\section*{Time-resolved photoemission and the time--energy resolution limit}

The time-resolved photoemission signal is the lesser Green's function of the sample seen through the time window of the probe pulse. The window sets the time resolution, and its Fourier transform sets the energy resolution.

\subsection*{Premises and conventions}

\textbf{(P1) Sample.} The Hamiltonian $H_s(t)$ contains the interactions and the pump, and conserves the number of electrons. In the remote past the sample has the density matrix $\rho$, and $\langle X\rangle=\mathrm{Tr}\,\rho X$. The operator $c_k$ annihilates an electron of one band and one spin with crystal momentum $k$ parallel to the surface. Its Heisenberg form $c_k(t)$ evolves with $H_s(t)$, without the probe. The lesser Green's function and the occupation are
\begin{equation}
G^<_k(t,t')=i\langle c_k^\dagger(t')c_k(t)\rangle ,\qquad n_k(t)=-iG^<_k(t,t).
\label{eq:lesser}
\end{equation}

\textbf{(P2) Photoelectrons.} The outgoing states $p$ have the Hamiltonian $H_f=\sum_p E_p a_p^\dagger a_p$ and are initially empty. They interact neither with the pump nor with the electrons left behind (sudden approximation). The energies $E_p$ and the sample energies are counted from the same zero.

\textbf{(P3) Probe.} A classical pulse of carrier frequency $\Omega$ and envelope $s$, placed at the delay $t_p$, couples the two systems in the rotating-wave form
\begin{equation}
V(t)=s(t-t_p)\,e^{-i\Omega t}\sum_p M_p\,a_p^\dagger c_{k(p)}+\text{h.c.}
\label{eq:probe}
\end{equation}
Each state $p$ couples to the single band state $k(p)$ of the same parallel momentum, with a time-independent matrix element $M_p$. The envelope may be complex. It is absolutely integrable and normalised by $\int|s|^2dt=1$, so the strength of the pulse is contained in $M_p$.

\textbf{(P4) Order.} The photoelectron yield is kept to second order in the $M_p$. No expansion is made in the pump or in the interactions.

Integrals without limits run over the real axis. The transform of the envelope and the probe spectrum are
\begin{equation}
\tilde s(\omega)=\int dt\,s(t)e^{i\omega t},\qquad R(\omega)=\frac{|\tilde s(\omega)|^2}{2\pi},
\label{eq:R}
\end{equation}
and Parseval's theorem gives $\int R\,d\omega=1$. The standard deviations of the distributions $|s(t)|^2$ and $R(\omega)$ are $\sigma_t$ and $\sigma_\omega$. The full width at half maximum (FWHM) of the intensity $|s|^2$ is $\Delta t$, and $\Delta E$ is $\hbar$ times the FWHM of $R$.

\subsection*{Statement}

\textbf{1. Signal.} Under (P1)--(P4) the mean number of electrons in the state $p$ after the pulse is $N_p=|M_p|^2I(k,\omega,t_p)/\hbar^2$, where $k=k(p)$, $\hbar\omega=E_p-\hbar\Omega$ and
\begin{equation}
I(k,\omega,t_p)=-i\iint dt\,dt'\,s(t-t_p)\,s^*(t'-t_p)\,e^{i\omega(t-t')}G^<_k(t,t')\ \ge 0 .
\label{eq:signal}
\end{equation}

\textbf{2. Sum rule.} The spectral density $P=I/2\pi$ has the total weight
\begin{equation}
Q(k,t_p)=\int d\omega\,P(k,\omega,t_p)=\int dt\,|s(t-t_p)|^2\,n_k(t).
\label{eq:sum}
\end{equation}

\textbf{3. Equilibrium.} Let $H_s$ be independent of time and $\rho$ grand canonical, with inverse thermal energy $\beta$ and chemical potential $\mu$. Then the signal is independent of the delay, and
\begin{equation}
I(k,\omega)=\int d\nu\,A_k(\nu)f(\nu)\,|\tilde s(\omega-\nu)|^2 .
\label{eq:equil}
\end{equation}
Here the Fermi function and the spectral function, which has unit area, are
\begin{equation}
f(\nu)=\frac{1}{e^{\beta(\hbar\nu-\mu)}+1},\qquad
A_k(\nu)=\int\frac{d\tau}{2\pi}\,e^{i\nu\tau}\langle\{c_k(\tau),c_k^\dagger(0)\}\rangle .
\label{eq:A}
\end{equation}

\textbf{4. Resolution limit.} If $s$ is differentiable and both $ts$ and $ds/dt$ are square integrable, then
\begin{equation}
\sigma_t\,\sigma_\omega\ge\tfrac12 .
\label{eq:bound}
\end{equation}
The Gaussian envelope with $\sigma_t=\sigma$ and real chirp parameter $\eta$,
\begin{equation}
s(t)=(2\pi\sigma^2)^{-1/4}\exp\!\left[-\frac{(1+i\eta)t^2}{4\sigma^2}\right],
\label{eq:gauss}
\end{equation}
has the FWHM product
\begin{equation}
\Delta t\,\Delta E=4\ln 2\;\hbar\,\sqrt{1+\eta^2}.
\label{eq:product}
\end{equation}
Without chirp it reaches the bound \eqref{eq:bound}, and $\Delta t\,\Delta E=4\ln2\,\hbar=1825$ meV fs.

\textbf{5. Out of equilibrium.} Define the Wigner transform
\begin{equation}
W_k(T,\nu)=-i\int\frac{d\tau}{2\pi}\,e^{i\nu\tau}\,G^<_k\!\left(T+\frac\tau2,T-\frac\tau2\right).
\label{eq:wigner}
\end{equation}
For the unchirped Gaussian probe and any state of the sample, the signal is $W_k$ smoothed over $\Delta t$ in time and over $\Delta E$ in energy:
\begin{equation}
P(k,\omega,t_p)=\iint dT\,d\nu\,|s(T-t_p)|^2\,R(\omega-\nu)\,W_k(T,\nu).
\label{eq:smooth}
\end{equation}

\subsection*{Proof of the signal formula and the sum rule}

The yield is linear in $\rho$, so it suffices to treat one pure initial state $|\Psi\rangle$ and to average at the end. By (P2), $a_p|\Psi\rangle=0$ for every $p$. In the interaction picture with respect to $H_s(t)+H_f$, the sample operator becomes the $c_k(t)$ of (P1) and $a_p^\dagger$ acquires the factor $e^{iE_pt/\hbar}$. With $\omega_p=E_p/\hbar-\Omega$ the coupling \eqref{eq:probe} reads
\begin{equation}
V_I(t)=s(t-t_p)\sum_p M_p\,e^{i\omega_pt}\,a_p^\dagger\,c_{k(p)}(t)+\text{h.c.}
\end{equation}
The number operator $a_p^\dagger a_p$ commutes with $H_s(t)+H_f$ and is unchanged by the change of picture. The yield is therefore a squared norm,
\begin{equation}
N_p=\big\|a_pU|\Psi\rangle\big\|^2,\qquad U=1-\frac{i}{\hbar}\int dt\,V_I(t)+O(M^2),
\end{equation}
where $U$ is the Dyson series for the whole pulse.

The zeroth-order term of $a_pU|\Psi\rangle$ vanishes. The second-order yield is thus the squared norm of the first-order term, and the $O(M^2)$ part of $U$ does not enter it. In the first-order term, the Hermitian conjugate part of $V_I$ annihilates $|\Psi\rangle$ because it contains a photoelectron annihilation operator. In the other part, the anticommutation relations give $a_pa_{p'}^\dagger c_{k'}(t)|\Psi\rangle=\delta_{pp'}c_{k'}(t)|\Psi\rangle$. Writing $\omega=\omega_p$ and $k=k(p)$, we obtain
\begin{equation}
a_pU|\Psi\rangle=-\frac{iM_p}{\hbar}\,B|\Psi\rangle+O(M^2),\qquad
B=\int dt\,s(t-t_p)\,e^{i\omega t}c_k(t).
\label{eq:B}
\end{equation}
The integral converges because $s$ is absolutely integrable and $c_k(t)$ has operator norm one. Taking the squared norm and averaging over the initial states gives $N_p=|M_p|^2\langle B^\dagger B\rangle/\hbar^2$, with
\begin{equation}
\langle B^\dagger B\rangle=\iint dt\,dt'\,s(t-t_p)\,s^*(t'-t_p)\,e^{i\omega(t-t')}\langle c_k^\dagger(t')c_k(t)\rangle .
\end{equation}
By \eqref{eq:lesser} the last factor is $-iG^<_k(t,t')$, so $I=\langle B^\dagger B\rangle$. This is an average of squared norms with non-negative weights, which proves \eqref{eq:signal} together with its sign.

Integration of \eqref{eq:signal} over $\omega$ produces $\int d\omega\,e^{i\omega(t-t')}=2\pi\delta(t-t')$. The delta function sets the two times equal and leaves \eqref{eq:sum}. Since $0\le n_k\le1$ and $|s|^2$ has unit area, $0\le Q\le1$. The energy-integrated signal is the occupation averaged over the probe intensity, so $\Delta t$ is the time resolution for populations.

\subsection*{Proof of the equilibrium form}

Let $|n\rangle$ be the common eigenstates of $H_s$ and the electron number, with energies $\mathcal E_n$ and grand-canonical weights $\rho_n$. Put $c_{mn}=\langle m|c_k|n\rangle$ and $\nu_{nm}=(\mathcal E_n-\mathcal E_m)/\hbar$. Then $\langle m|c_k(t)|n\rangle=c_{mn}e^{-i\nu_{nm}t}$, and inserting a complete set of states gives
\begin{align}
\langle c_k^\dagger(t')c_k(t)\rangle&=\sum_{m,n}\rho_n|c_{mn}|^2e^{-i\nu_{nm}(t-t')},\label{eq:lehmann}\\
\langle c_k(t)c_k^\dagger(t')\rangle&=\sum_{m,n}\rho_m|c_{mn}|^2e^{-i\nu_{nm}(t-t')}.
\end{align}
The sum of the two lines is the anticommutator in \eqref{eq:A}, so
\begin{equation}
A_k(\nu)=\sum_{m,n}(\rho_n+\rho_m)\,|c_{mn}|^2\,\delta(\nu-\nu_{nm}).
\end{equation}
Its area is $\langle\{c_k,c_k^\dagger\}\rangle=1$. Whenever $c_{mn}\ne0$, the state $m$ has one electron fewer than the state $n$. Hence $\rho_m=\rho_ne^{\beta(\hbar\nu_{nm}-\mu)}$, which is equivalent to $\rho_n=(\rho_n+\rho_m)f(\nu_{nm})$. Substitution in \eqref{eq:lehmann} yields
\begin{equation}
-iG^<_k(t,t')=\int d\nu\,A_k(\nu)f(\nu)\,e^{-i\nu(t-t')}.
\label{eq:fdt}
\end{equation}

With \eqref{eq:fdt} in \eqref{eq:signal}, the two time integrals separate. The one over $t$ is
\begin{equation}
\int dt\,s(t-t_p)\,e^{i(\omega-\nu)t}=e^{i(\omega-\nu)t_p}\,\tilde s(\omega-\nu),
\end{equation}
and the one over $t'$ is its complex conjugate. The phases containing $t_p$ cancel in the product, which proves \eqref{eq:equil}. A filled sharp level, $A_kf=\delta(\nu-\omega_k)$, gives $P=R(\omega-\omega_k)$. It appears as a line of width $\Delta E$, so $\Delta E$ is the energy resolution.

\subsection*{Proof of the resolution limit}

A shift of $s$ in time leaves $R$ unchanged. Multiplication of $s$ by a phase linear in time translates $R$ and leaves $|s|^2$ unchanged. Both distributions may therefore be given zero mean without altering their widths. The transform of $\dot s=ds/dt$ is $-i\omega\tilde s$, so by Parseval's theorem
\begin{equation}
\sigma_t^2=\int dt\,|ts|^2,\qquad \sigma_\omega^2=\int dt\,|\dot s|^2 .
\end{equation}
Integration by parts, followed by the Cauchy--Schwarz inequality, gives
\begin{equation}
1=\int dt\,|s|^2=-2\,\mathrm{Re}\int dt\,ts^*\dot s\le2\sigma_t\sigma_\omega ,
\end{equation}
which is \eqref{eq:bound}. Equality requires $\dot s=-\kappa ts$ with real $\kappa>0$. Up to a constant phase, the normalised solution is \eqref{eq:gauss} with $\eta=0$.

For general $\eta$ we use the Gaussian integral $\int dt\,e^{-bt^2+i\omega t}=\sqrt{\pi/b}\,e^{-\omega^2/4b}$, valid for $\mathrm{Re}\,b>0$, with $b=(1+i\eta)/4\sigma^2$. Since $\mathrm{Re}\,(1+i\eta)^{-1}=(1+\eta^2)^{-1}$, the intensity and the spectrum \eqref{eq:R} are
\begin{equation}
|s(t)|^2=\frac{e^{-t^2/2\sigma^2}}{\sqrt{2\pi}\,\sigma},\qquad
R(\omega)=\sigma\sqrt{\frac{2}{\pi(1+\eta^2)}}\,\exp\!\left[-\frac{2\sigma^2\omega^2}{1+\eta^2}\right].
\label{eq:gaussR}
\end{equation}
Thus $\sigma_t=\sigma$ and $\sigma_\omega=\sqrt{1+\eta^2}/2\sigma$. A Gaussian falls to half its maximum at $\sqrt{2\ln2}$ standard deviations from its centre, so
\begin{equation}
\Delta t=2\sqrt{2\ln2}\,\sigma,\qquad \Delta E=\sqrt{2\ln2}\,\frac{\hbar}{\sigma}\sqrt{1+\eta^2}.
\label{eq:widths}
\end{equation}
In the product $\sigma$ cancels, and \eqref{eq:product} follows.

The constant $4\ln2$ belongs to the Gaussian shape and is not a lower bound on the FWHM product of other envelopes. With the step function $\Theta$, the envelope $s=\Theta(t)\,t_e^{-1/2}e^{-t/2t_e}$ has $\Delta t=t_e\ln2$. Its spectrum is proportional to $[\omega^2+(2t_e)^{-2}]^{-1}$, so $\Delta E=\hbar/t_e$ and the product is $\hbar\ln2$.

\subsection*{Proof of the smoothing formula}

In \eqref{eq:signal} put $t=T+\tau/2$ and $t'=T-\tau/2$, a substitution of unit Jacobian. For $\eta=0$ the product of the envelopes factorises:
\begin{equation}
s\!\left(T-t_p+\frac\tau2\right)s\!\left(T-t_p-\frac\tau2\right)=|s(T-t_p)|^2\,e^{-\tau^2/8\sigma^2}.
\label{eq:factor}
\end{equation}
The inverse of \eqref{eq:wigner} is $-iG^<_k=\int d\nu\,e^{-i\nu\tau}W_k(T,\nu)$. The remaining integral over the relative time is
\begin{equation}
\int\frac{d\tau}{2\pi}\,e^{i(\omega-\nu)\tau-\tau^2/8\sigma^2}=\sigma\sqrt{\frac2\pi}\,e^{-2\sigma^2(\omega-\nu)^2}=R(\omega-\nu),
\end{equation}
which proves \eqref{eq:smooth}.

The same parameter $\sigma$ thus limits the range of the mean time $T$ and that of the relative time $\tau$. By \eqref{eq:smooth}, a component of $W_k$ proportional to $e^{i(\alpha T+\nu\tau)}$, which oscillates in both time and energy, is passed to the signal with the factor
\begin{equation}
\exp\!\left[-\frac{\sigma^2\alpha^2}{2}-\frac{\tau^2}{8\sigma^2}\right]\le e^{-|\alpha\tau|/2}.
\end{equation}
The inequality is that between the arithmetic and the geometric mean of the two terms in the exponent. Its right side is independent of $\sigma$, so no choice of duration removes this loss of contrast.

\subsection*{Illustration: a hot electron in a graphene model}

\textbf{Model.} Take a graphene-like sheet with the assumed bands $\pm\hbar v|k|$, with momentum and energy counted from the apex of the cone. The probe couples to the conduction state $c\equiv c_k$ of frequency $\omega_k=v|k|$. Relaxation is modelled by a reservoir of fermion states $d_j$ with frequencies $\nu_j$ and the coupling $\hbar\sum_j\lambda_j(c^\dagger d_j+d_j^\dagger c)$. The real couplings are assumed to have the flat density $\sum_j\lambda_j^2\delta(\nu-\nu_j)=\gamma/2\pi$.

Before the pump, the conduction state and the reservoir are empty. The valence state $c_{\rm v}$ of the same momentum is filled and is not coupled to the reservoir. The pump is assumed to act instantaneously at $t=0$, as the rotation $c(0^+)=c(0^-)\cos\varphi+c_{\rm v}(0^-)\sin\varphi$.

For $t>0$ the Heisenberg equations are $i\dot c=\omega_kc+\sum_j\lambda_jd_j$ and $i\dot d_j=\nu_jd_j+\lambda_jc$. Solving the second and inserting it in the first produces the memory kernel $\sum_j\lambda_j^2e^{-i\nu_j(t-t')}=\gamma\delta(t-t')$. The delta function lies at the end of the interval $0<t'<t$ and contributes half its weight, so
\begin{equation}
\dot c=-\left(i\omega_k+\frac\gamma2\right)c-i\sum_j\lambda_je^{-i\nu_jt}d_j(0).
\label{eq:eom}
\end{equation}
The operators $d_j(0)$ and $c(0^-)$ annihilate the initial state, and so does $c(t)$ for $t<0$. Therefore $c(t)|\Psi\rangle=\Theta(t)\sin\varphi\,e^{-i\omega_kt-\gamma t/2}c_{\rm v}(0^-)|\Psi\rangle$. With $n_0=\sin^2\varphi$,
\begin{equation}
-iG^<_k(t,t')=n_0\,\Theta(t)\Theta(t')\,e^{-i\omega_k(t-t')}e^{-\gamma(t+t')/2}.
\label{eq:model}
\end{equation}
The occupation jumps to $n_0$ and decays with the lifetime $1/\gamma$.

In the Wigner transform the step functions restrict the relative time to $|\tau|<2T$, which gives
\begin{equation}
W_k(T,\nu)=n_0\,\Theta(T)\,e^{-\gamma T}\,\frac{\sin[2(\nu-\omega_k)T]}{\pi(\nu-\omega_k)} .
\end{equation}
This is negative for $\pi<2|\nu-\omega_k|T<2\pi$, although its smoothed form \eqref{eq:smooth} is non-negative by \eqref{eq:signal}.

\textbf{Line shape.} Take the unchirped Gaussian probe, and put $u=\omega-\omega_k$ and $z=iu-\gamma/2$. Because \eqref{eq:model} is a product of a function of $t$ and its conjugate at $t'$, the signal is
\begin{equation}
P=\frac{n_0}{2\pi}\left|\int_0^\infty dt\,s(t-t_p)\,e^{zt}\right|^2 .
\label{eq:amp}
\end{equation}
Completing the square gives
\begin{equation}
\int_0^\infty dt\,e^{-(t-t_p)^2/4\sigma^2+zt}=\sqrt\pi\,\sigma\,e^{zt_p+\sigma^2z^2}\,\mathrm{erfc}\!\left(-\frac{t_p}{2\sigma}-\sigma z\right).
\label{eq:half}
\end{equation}
With $a=(t_p-\gamma\sigma^2)/2\sigma$, equations \eqref{eq:amp} and \eqref{eq:sum} become
\begin{align}
P&=\frac{n_0}{4}\,e^{-\gamma t_p+\gamma^2\sigma^2/2}\,R(u)\,\big|\mathrm{erfc}(-a-i\sigma u)\big|^2,\label{eq:line}\\
Q&=\frac{n_0}{2}\,e^{-\gamma t_p+\gamma^2\sigma^2/2}\,\mathrm{erfc}(-\sqrt2\,a).\label{eq:weight}
\end{align}
The integrand of \eqref{eq:amp} is a positive function times $e^{iut}$, so the line is even in $u$ and has its maximum at $u=0$. Its FWHM $\Gamma$ is $2\hbar u$ at the positive $u$ where $P$ has fallen to half that maximum.

As $t_p\to\infty$ at fixed $u$, both complementary error functions tend to 2 and $P/Q\to R(u)$. The late line shape is the probe spectrum whatever the value of $\gamma$, because a Gaussian multiplied by an exponential is a shifted Gaussian of the same width.

For comparison, take the same level without the pump and with the reservoir filled, which is the limit $f=1$ of \eqref{eq:equil}. Equation \eqref{eq:eom} gives the anticommutator $e^{-i\omega_k\tau-\gamma\tau/2}$ for $\tau>0$, and complex conjugation gives its value at $-\tau$. Hence $A_k$ is a Lorentzian with FWHM $\hbar\gamma$ in energy. Using \eqref{eq:factor}, and then \eqref{eq:half} with $t_p=0$ and $\sigma$ replaced by $\sqrt2\,\sigma$, we find the stationary line
\begin{equation}
P_{\rm st}=\frac1\pi\,\mathrm{Re}\int_0^\infty d\tau\,e^{z\tau-\tau^2/8\sigma^2}
=\sigma\sqrt{\frac2\pi}\;\mathrm{Re}\!\left[e^{2\sigma^2z^2}\mathrm{erfc}(-\sqrt2\,\sigma z)\right].
\label{eq:voigt}
\end{equation}

\textbf{Numbers.} An extreme-ultraviolet (XUV) probe with $\Delta t=20$ fs has, by \eqref{eq:widths}, $\sigma=8.49$ fs and $\Delta E=91.2$ meV. The carrier frequency shifts the photoelectron energies and enters neither width. The velocity $v=1$ nm/fs and the lifetime $1/\gamma=30$ fs are assumed parameters, and the results that depend on them are those of the model.

The state at $|k|=1$ nm$^{-1}$ lies $\hbar\omega_k=658$ meV above the apex and has the lifetime width $\hbar\gamma=21.9$ meV. Along the cone, the energy resolution corresponds to a momentum interval $\Delta E/\hbar v=0.139$ nm$^{-1}$. Equations \eqref{eq:line} and \eqref{eq:weight} give the following weights and widths.

\begin{center}
\begin{tabular}{rrrr}
\hline
$t_p$ (fs) & $Q/n_0$ & $\Gamma$ (meV) & $\Gamma/\Delta E$\\
\hline
$-10$ & 0.105 & 221 & 2.43\\
$0$ & 0.404 & 167 & 1.83\\
$20$ & 0.524 & 104 & 1.14\\
$40$ & 0.274 & 91.5 & 1.00\\
\hline
\end{tabular}
\end{center}

The weight at negative delay comes from the part of the probe that extends beyond $t=0$. At the early delays the onset of the population cuts off the window in \eqref{eq:amp}, and the line is wider than $\Delta E$. At $t_p=40$ fs its width is within one per cent of $\Delta E$, and is smaller than the FWHM of 104 meV of the stationary line \eqref{eq:voigt}. At late delays the lifetime is thus carried by the decay of $Q$, which by \eqref{eq:weight} becomes proportional to $e^{-\gamma t_p}$. To reduce $\Delta E$ to $\hbar\gamma$, an unchirped Gaussian probe would need the duration $\Delta t=4\ln2/\gamma=83.2$ fs, which is 2.77 lifetimes of the hot electron.

The spectral density \eqref{eq:line}, divided by its maximum, is plotted against $\hbar u$ for three of the delays, with $\Delta t=20$ fs and $1/\gamma=30$ fs. At $t_p=-10$ fs and $t_p=0$ fs the onset of the population gives a broad line with long tails, whereas at $t_p=40$ fs the line is practically indistinguishable from the probe spectrum $R$. The stationary line \eqref{eq:voigt}, normalised in the same way, is wider than this late line and keeps the wings of the Lorentzian $A_k$.

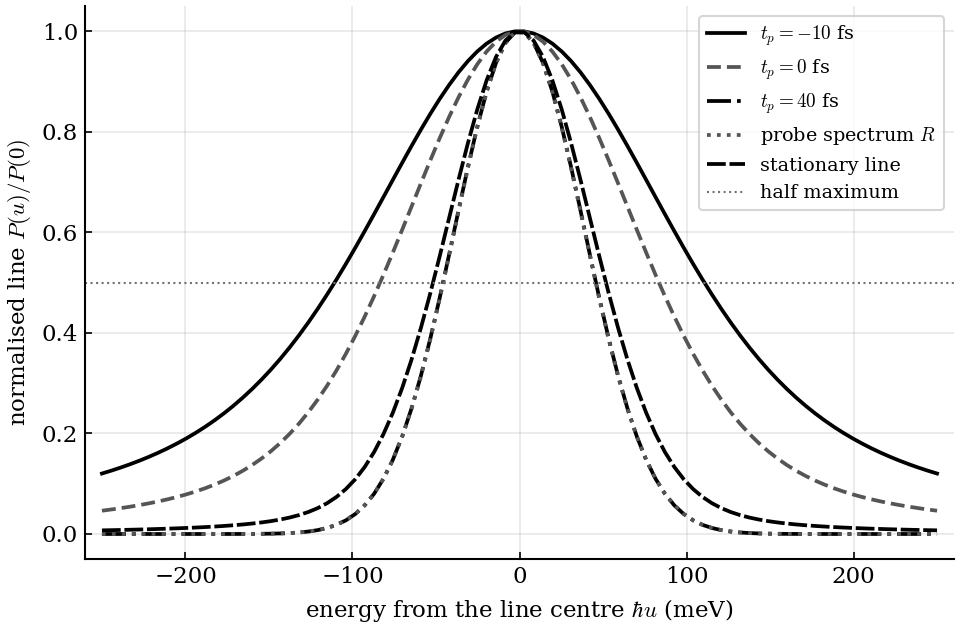

